When a metal grows as a flat layer on an oxide: the Bauer criterion with supersaturation

A contact metal deposited on an oxide can cover it as a flat layer or gather into islands. Two quantities enter the balance: the change in surface energy when metal covers the oxide, and the free energy that an atom gains by leaving the vapour. This tutorial derives the condition for a single layer to form, extends it to nucleation and to a strained film, and evaluates it for a model of Au on MgO(001).

1. Premises and conventions

The substrate is flat and does not mix with the film. The film consists of complete atomic layers of height d. Each atom occupies the area A in its layer, so the volume per atom is Ω = A d.

Three energies per unit area describe the faces:

γ_s: free surface of the substrate
γ_f: free top surface of the film
γ_i: interface between film and substrate

They are taken as independent of film thickness, from one layer upward, and of vapour pressure. The temperature T and the pressure p are fixed, and the vapour is so large that losing film atoms leaves its chemical potential μ_v unchanged. The chemical potential of the unstrained bulk film crystal is μ_f, and its dependence on p is neglected. Until section 6 the film is unstrained.

The supersaturation is

Δμ = μ_v − μ_f.

Positive Δμ means that an atom lowers the free energy by moving from the vapour to the bulk crystal. Negative Δμ is undersaturation. At Δμ = 0 vapour and bulk crystal coexist.

2. The surface-energy change

Covering a unit area of substrate removes one free substrate surface. It creates one free film surface and one interface. The change is therefore

Δγ = γ_f + γ_i − γ_s.

The work of adhesion W_ad is the reversible work per unit area that separates film from substrate. Separation creates the two free surfaces and removes the interface:

W_ad = γ_f + γ_s − γ_i.

Solving for the interface energy gives γ_i = γ_f + γ_s − W_ad. Inserting this into Δγ cancels γ_s:

Δγ = 2γ_f − W_ad.

The term 2γ_f is the work per unit area of splitting the film crystal itself along the same plane, because the split creates two film surfaces. Thus Δγ is negative when the film adheres to the substrate more strongly than to itself.

Consider coexistence, Δμ = 0. Moving atoms between vapour and film then changes no bulk free energy. If a fraction θ of the substrate is covered by wide patches, whose edge energy per area can be dropped, the free energy per unit area changes by θΔγ. For Δγ < 0 this is lowest at θ = 1, so the film covers the substrate. For Δγ > 0 it is lowest at θ = 0. At Δγ = 0 coverage costs nothing, and this limiting case is counted as wetting. The Bauer criterion for wetting at coexistence is therefore

Δγ ≤ 0.

3. Adding supersaturation

Let n complete layers cover a wide area L². They contain N = nL²/A atoms. Moving these atoms from the vapour to the film changes the bulk free energy by N(μ_f − μ_v) = −NΔμ. The faces contribute L²Δγ, whatever the number of layers. The total change is

ΔG = −(nL²/A)Δμ + L²Δγ.

Division by the number of sites in one layer, L²/A, gives the change per site:

g_n = −nΔμ + AΔγ.

For one layer, g_1 = −Δμ + AΔγ. The single layer has a lower free energy than the bare substrate when g_1 < 0, which means

Δμ > AΔγ.

This is the Bauer criterion with supersaturation. It also tells which way the straight edge of a wide one-layer patch moves: advancing it by one site changes the free energy by g_1, so the patch spreads when Δμ > AΔγ and shrinks when Δμ < AΔγ.

Being lower than the bare substrate differs from being the lowest state of all. Adding one more layer changes the free energy per site by

g_(n+1) − g_n = −Δμ.

The sign of Δμ therefore decides whether the film thickens, and three cases follow.

Case 1: Δγ < 0 and AΔγ < Δμ < 0. Here g_1 is negative and each further layer raises the free energy. One layer is the lowest of all thicknesses, including the bare substrate. It is stable although the vapour is undersaturated with respect to the bulk crystal.

Case 2: Δγ < 0 and Δμ > 0. The first layer lowers the free energy, and so does each further one. The film thickens layer upon layer.

Case 3: Δγ > 0 and Δμ > AΔγ. The first layer is lower than the bare substrate, but a second layer lowers the free energy further. The single layer is stable against evaporation from its edge, yet it is not the lowest state.

4. From chemical potential to pressure

Let the vapour be an ideal gas of single atoms. At fixed temperature its chemical potential obeys dμ_v = (k_B T/p) dp. Let p_eq be the pressure at which vapour and unstrained bulk crystal coexist, so that Δμ = 0 there. Integration from p_eq to p gives

Δμ = k_B T ln S, with S = p/p_eq.

The condition Δμ > AΔγ becomes

S > S_1 = exp(AΔγ/(k_B T)).

For Δγ > 0 the threshold S_1 exceeds 1. For Δγ < 0 it lies below 1, which is case 1 in terms of pressure. Since Δγ contains −W_ad, raising the adhesion by δ at fixed γ_f divides S_1 by exp(Aδ/(k_B T)).

5. Nucleation: one layer or several?

A layer starts as a small island, whose edge costs energy. Take a square island of side l and height n layers. Its four side faces have the total area 4lnd and the energy γ_e per unit area. The side length is treated as continuous, and the face energies are taken as independent of island size. Adding the side faces to the result of section 3 gives

ΔG_n(l) = −l²D_n/A + 4lndγ_e, with D_n = nΔμ − AΔγ.

If D_n ≤ 0, both terms are non-negative and ΔG_n rises with l, so an island of that height shrinks. If D_n > 0, the free energy first rises and then falls. Setting the derivative to zero,

−2lD_n/A + 4ndγ_e = 0,

gives the critical side length

l_n = 2ndγ_e A/D_n.

The second derivative, −2D_n/A, is negative, so this is a maximum. Substitution gives the two terms −4n²d²γ_e²A/D_n and +8n²d²γ_e²A/D_n. Their sum is the nucleation barrier at fixed height:

B_n = 4n²d²γ_e²A/D_n.

For n = 1 a finite barrier requires D_1 > 0, which is again Δμ > AΔγ. Two-dimensional nucleation is therefore possible at undersaturation when Δγ < 0, in the interval AΔγ < Δμ < 0. The barrier grows without bound as Δμ falls towards AΔγ.

Now compare one layer with n ≥ 2 layers, assuming D_1 > 0. If D_n ≤ 0, the taller island cannot grow at all. If D_n > 0, then B_1 < B_n holds when n²D_1 > D_n. The difference factorises:

n²D_1 − D_n = n(n − 1)Δμ − (n² − 1)AΔγ
= (n − 1)[nΔμ − (n + 1)AΔγ].

For Δγ ≤ 0, the premise Δμ > AΔγ gives nΔμ − (n + 1)AΔγ > −AΔγ ≥ 0. The one-layer island then has the lowest barrier of all heights.

For Δγ > 0, the bracket is positive when Δμ > (1 + 1/n)AΔγ. Among n ≥ 2 the strictest demand comes from n = 2. The one-layer island has the lowest barrier of all heights when

Δμ > (3/2)AΔγ.

Between AΔγ and (3/2)AΔγ a one-layer island can nucleate, but a two-layer island has the lower barrier. Exceeding the Bauer threshold thus permits a flat nucleus without making it the easiest one.

6. A coherently strained film

Suppose that the film is stretched or compressed to match the substrate, with the same strain e along both in-plane directions. Let the film be a cubic crystal with its (001) plane parallel to the substrate, and let its top be free of normal stress. The strain is taken as uniform, also in islands. The energies γ_f, γ_i, γ_e and W_ad now refer to the film in this strain state, and A is the area per atom in the strained layer.

With the normal strain e_z and no shear, linear elasticity gives the energy per volume

u = ½C11(2e² + e_z²) + C12(e² + 2e e_z).

The free top lets e_z adjust until ∂u/∂e_z = C11 e_z + 2C12 e = 0, hence e_z = −2(C12/C11)e. Substitution gives

u = M e², with M = C11 + C12 − 2C12²/C11.

To second order in e, each film atom carries the elastic energy w = ΩMe² = A d M e². An atom moving from vapour to film therefore gains Δμ − w instead of Δμ. Replacing Δμ by Δμ − w in sections 3 and 5 carries all their steps over. The one-layer condition becomes

Δμ > AΔγ + w,

and the pressure threshold becomes S_1 = exp[(AΔγ + w)/(k_B T)]. For Δγ > 0, the one-layer island has the lowest barrier when Δμ > (3/2)AΔγ + w.

7. Numerical illustration: a model of Au on MgO(001)

The model is a gold contact layer with its (001) plane on MgO(001) at T = 600 K. The elastic constants of gold are compiled room-temperature values (D. N. Blaschke): C11 = 192.44 GPa and C12 = 162.98 GPa. Using them at T and in a single layer is a model assumption.

The remaining parameters are assumed:

film surface energy γ_f = 1.5 J/m²
side-face energy γ_e = 1.5 J/m²
work of adhesion W_ad = 0.9 J/m²
area per atom A = 0.09 nm²
layer height d = 0.2 nm
in-plane strain e = 3 %

The results below therefore belong to the model.

Step 1, surface energy. Δγ = 2γ_f − W_ad = 2.10 J/m². It is positive, so the film does not wet at coexistence. Per atom, AΔγ = 1.18 eV.

Step 2, strain. M = 79.4 GPa, which gives w = 8.02 meV per atom. This is less than one hundredth of AΔγ, so in this model the surface term sets the threshold.

Step 3, threshold. One layer becomes lower in free energy than the bare substrate above Δμ = AΔγ + w = 1.19 eV. The corresponding pressure ratio is S_1 = 9.46 × 10⁹. An adhesion higher by 0.1 J/m² would divide S_1 by 2.96.

Step 4, a working point. Let the vapour have S = 10¹¹. Then Δμ = 1.31 eV, which exceeds the threshold, and g_1 = −0.122 eV per site. A wide one-layer patch spreads.

Step 5, nucleation at this point. The critical one-layer island has the side l_1 = 2.76 nm, contains 85 atoms and has the barrier B_1 = 10.4 eV. For two layers the barrier is B_2 = 3.55 eV, which is lower. The one-layer island would have the lowest barrier above S = 8.52 × 10¹⁴, and the working point lies below that. The critical two-layer island contains fewer than ten atoms, so B_2 rests on applying continuous side lengths and fixed face energies to a very small cluster.

Step 6, the opposite sign. Keep all parameters except the adhesion, and assume W_ad = 3.2 J/m² for a modified interface. Now Δγ = −0.200 J/m², and the threshold falls to S_1 = 0.133. At S = 0.5 the vapour is undersaturated, yet g_1 = −0.0685 eV per site is negative. Two layers give g_2 = −0.0246 eV, which is higher. One layer is therefore the stable state: stronger adhesion has moved two-dimensional nucleation from high supersaturation to undersaturation.

Both sloping thresholds fall with increasing adhesion and merge at W_ad = 2γ_f = 3.00 J/m², where they meet the horizontal line Δμ = w. They are plotted as Δμ against W_ad, with γ_f = 1.5 J/m², A = 0.09 nm², d = 0.2 nm and e = 3 % held fixed. The working point of step 4 lies between the two thresholds, while that of step 6 lies between the merged threshold and the horizontal line, where a single layer is the stable state.

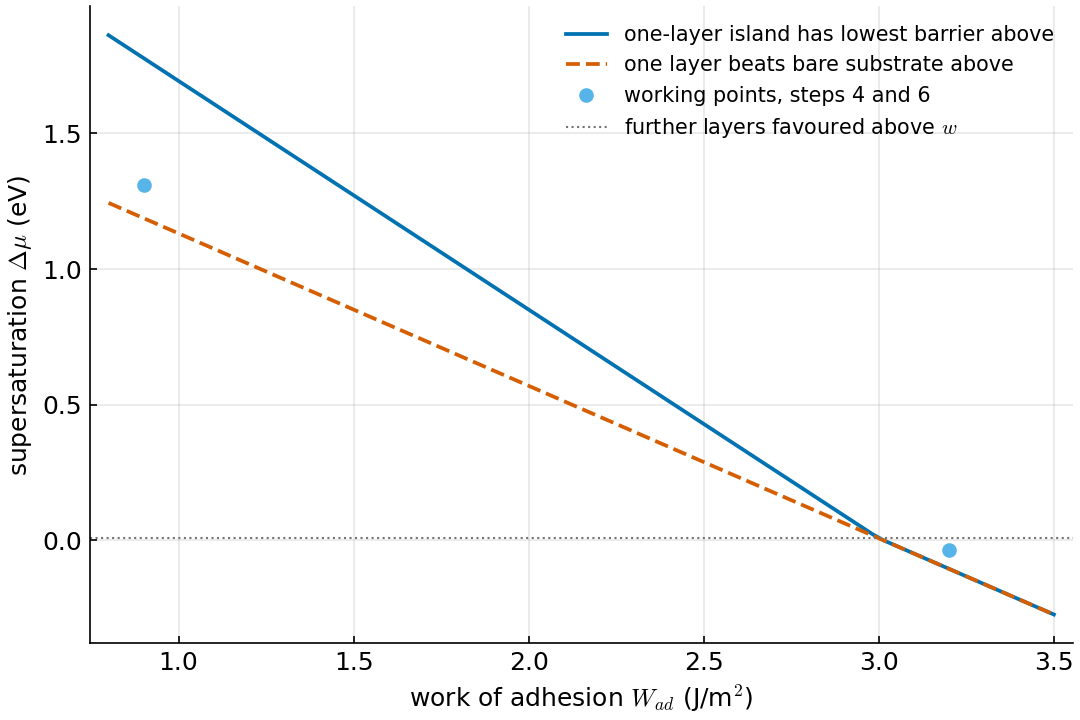

